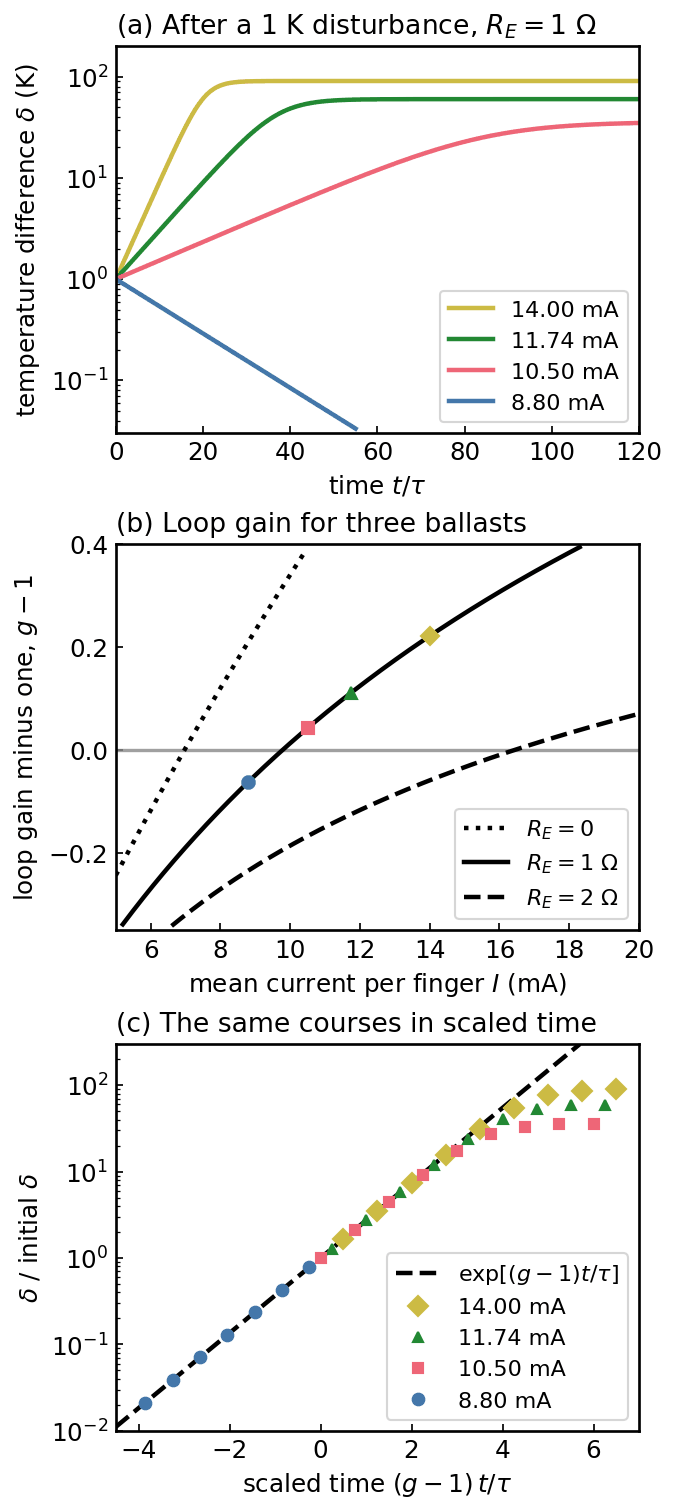

Two model GaAs transistor fingers, with rough parameters and constant thermal resistances, share a fixed total current. The hotter one draws more current and heats further. The loop gain $g$ measures this feedback, the ballast $R_E$ weakens it, and $\tau$ is the thermal relaxation time of the temperature difference $\delta$ without feedback.

**1. How long does the green case need for tenfold growth?**

Small differences follow $\delta\propto e^{(g-1)t/\tau}$. The green triangle in (b) lies near 0.11, so $t\approx\ln 10/0.11\approx21\,\tau$. The green curve in (a) confirms it.

**2. Remove the ballast at the blue point's current. What becomes of a 1 K difference?**

Go straight up from the blue point to the dotted curve. You arrive almost level with the yellow diamond, so decay turns into growth nearly as fast as yellow's early rise.

**3. With $R_E=2\ \Omega$, which current reproduces salmon's early growth?**

Equal $g-1$ means equal rate, since ballast leaves $\tau$ unchanged. Move right from the salmon square to the dashed curve: about 18.5 mA.

**4. Start the salmon case at 10 K. Will the difference still grow tenfold?**

No. Its plateau in (a) is a fixed difference in kelvin, near 35 K, leaving only a factor of about 3.5. In (c), the salmon points would leave the line ten times lower.